# Low-frequency permittivity of a leaky Ta₂O₅/SiO₂ laminate

## Problem

A model storage capacitor has a Ta₂O₅ layer (layer 1) in series with a SiO₂ layer (layer 2). Its area is $A$ = 0.01 mm². The thicknesses are given. The relative permittivities and the differential resistivities at the bias point are assumed parameters of the model.

| Layer | Thickness $d$ | Assumed permittivity $\varepsilon$ | Assumed resistivity $\rho$ |
|---|---|---|---|
| 1, Ta₂O₅ | 10 nm | 25 | 10¹² Ω cm |
| 2, SiO₂ | 2 nm | 4 | 10¹⁴ Ω cm |

Each layer acts as a constant resistance $R_j$ in parallel with a constant capacitance $C_j$. The electrodes are ideal conductors, and the small signal varies as $e^{i\omega t}$. The stack has admittance $Y$, and its capacitance is defined as $C(\omega)=\operatorname{Im}Y/\omega$.

Find:

1. the high- and low-frequency capacitances, their ratio and the apparent permittivities;
2. the frequency at which the capacitance lies midway between its two limits;
3. the change in interfacial charge long after the bias is raised by 10 mV, with the Ta₂O₅ electrode as the positive side.

## Solution

### Step 1: Describe each layer

With $R_j=\rho_j d_j/A$, $C_j=\varepsilon_0\varepsilon_j A/d_j$ and $\tau_j=R_jC_j$, the data give:

| Layer | $R_j$ | $C_j$ | $\tau_j$ |
|---|---|---|---|
| 1 | 1.00 × 10¹⁰ Ω | 221 pF | 2.21 s |
| 2 | 2.00 × 10¹¹ Ω | 177 pF | 35.4 s |

**Pause and predict.** Which elements divide the voltage at very high frequency, and which at very low frequency?

The capacitive admittance $i\omega C_j$ grows with frequency, while $1/R_j$ stays fixed. Capacitances therefore divide the voltage at high frequency, and resistances divide it at low frequency.

### Step 2: Find the capacitance at any frequency

The series impedance is

$$Z=\frac{R_1}{1+i\omega\tau_1}+\frac{R_2}{1+i\omega\tau_2}.$$

Over a common denominator, its inverse is

$$Y=\frac{(1+i\omega\tau_1)(1+i\omega\tau_2)}{(R_1+R_2)(1+i\omega\tau)},\qquad \tau=\frac{R_1R_2(C_1+C_2)}{R_1+R_2}.$$

Multiply numerator and denominator by $1-i\omega\tau$ and take the imaginary part:

$$C(\omega)=\frac{\tau_1+\tau_2-\tau+\omega^2\tau_1\tau_2\tau}{(R_1+R_2)(1+\omega^2\tau^2)}.$$

**Pause and predict.** What remains as $\omega\to\infty$ and as $\omega\to0$?

$$C_{\text{high}}=\frac{\tau_1\tau_2}{(R_1+R_2)\tau}=\frac{C_1C_2}{C_1+C_2},$$

$$C_{\text{low}}=\frac{\tau_1+\tau_2-\tau}{R_1+R_2}=\frac{R_1^2C_1+R_2^2C_2}{(R_1+R_2)^2}.$$

### Step 3: Form the ratio

Dividing the limits gives

$$\frac{C_{\text{low}}}{C_{\text{high}}}=\frac{(R_1^2C_1+R_2^2C_2)(C_1+C_2)}{C_1C_2(R_1+R_2)^2}.$$

The numerator expands to

$$R_1^2C_1^2+R_2^2C_2^2+C_1C_2(R_1^2+R_2^2)=(R_1C_1-R_2C_2)^2+C_1C_2(R_1+R_2)^2.$$

Hence

$$\boxed{\frac{C_{\text{low}}}{C_{\text{high}}}=1+\frac{(R_1C_1-R_2C_2)^2}{C_1C_2(R_1+R_2)^2}}$$

**Pause and predict.** When is there no enhancement?

The added term is a square over a positive quantity. It vanishes when $\tau_1=\tau_2$ and is positive otherwise.

### Step 4: Insert the values

The limiting capacitances are $C_{\text{high}}$ = 98.4 pF and $C_{\text{low}}$ = 161 pF. The boxed formula gives

$C_{\text{low}}/C_{\text{high}}$ = 1 + (2.21 s − 35.4 s)² / (1730 s²) = **1.64**.

The apparent permittivity is that of a uniform layer with the same area and total thickness:

$$\varepsilon_{\text{app}}=\frac{C(d_1+d_2)}{\varepsilon_0A}.$$

It rises from **13.3** at high frequency to **21.8** at low frequency. The layer permittivities are the same in both limits.

### Step 5: Locate the transition

The expression for $C(\omega)$ can be written as

$$C(\omega)=C_{\text{high}}+\frac{C_{\text{low}}-C_{\text{high}}}{1+\omega^2\tau^2}.$$

**Pause and predict.** Which value of $\omega\tau$ gives the midpoint?

The fraction is halved at $\omega\tau=1$. With $\tau$ = 3.79 s, the midpoint frequency is $f=1/(2\pi\tau)$ = **0.0419 Hz**.

The capacitance of this laminate falls with frequency, whereas that of a stack with equal relaxation times stays constant, at the value the laminate approaches at high frequency. Both curves show $C$ against $f=\omega/(2\pi)$ for the same area, thicknesses, permittivities and SiO₂ resistivity. Only $\rho_1$ differs: it is 10¹² Ω cm in the laminate and 1.6 × 10¹³ Ω cm in the matched stack.

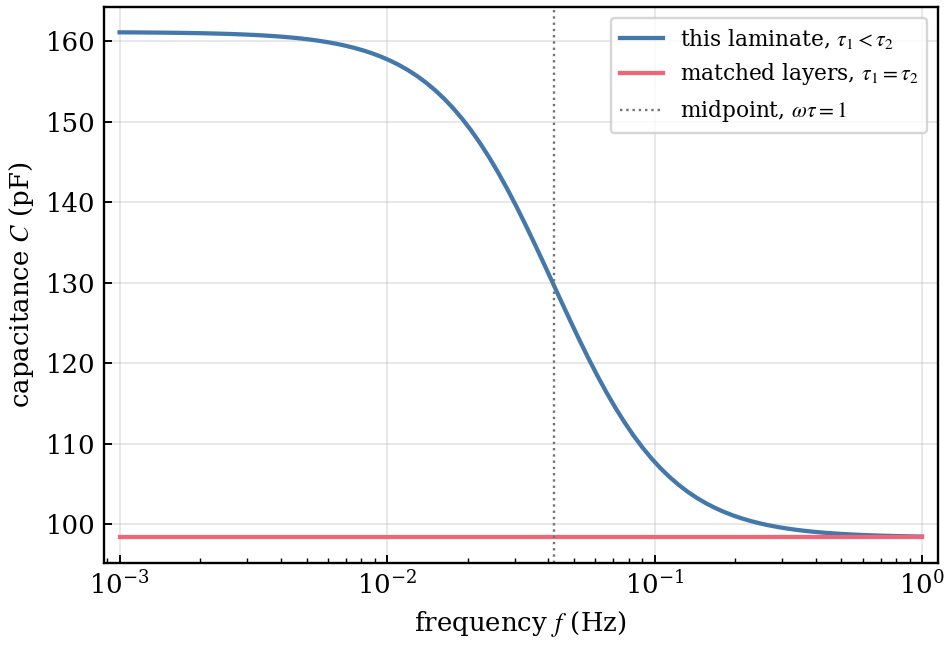

### Step 6: Find the change in interfacial charge

Long after a bias step $\Delta V$, the same current crosses both layers, so $\Delta V_j=R_j\Delta V/(R_1+R_2)$. Gauss's law at the interface gives

$$\Delta Q_i=C_2\Delta V_2-C_1\Delta V_1=\frac{R_2C_2-R_1C_1}{R_1+R_2}\,\Delta V.$$

**Pause and predict.** What is the sign of this change here?

Since $\tau_2>\tau_1$, it is positive: $\Delta Q_i$ = **1.58 pC**.

Substituting this change into the boxed formula gives

$$\frac{C_{\text{low}}}{C_{\text{high}}}=1+\frac{(\Delta Q_i/\Delta V)^2}{C_1C_2}.$$

A bias-induced change in interfacial charge, of either sign, thus accompanies an apparent permittivity that is higher at low frequency than at high frequency. With equal relaxation times, the change in interfacial charge and the enhancement vanish together.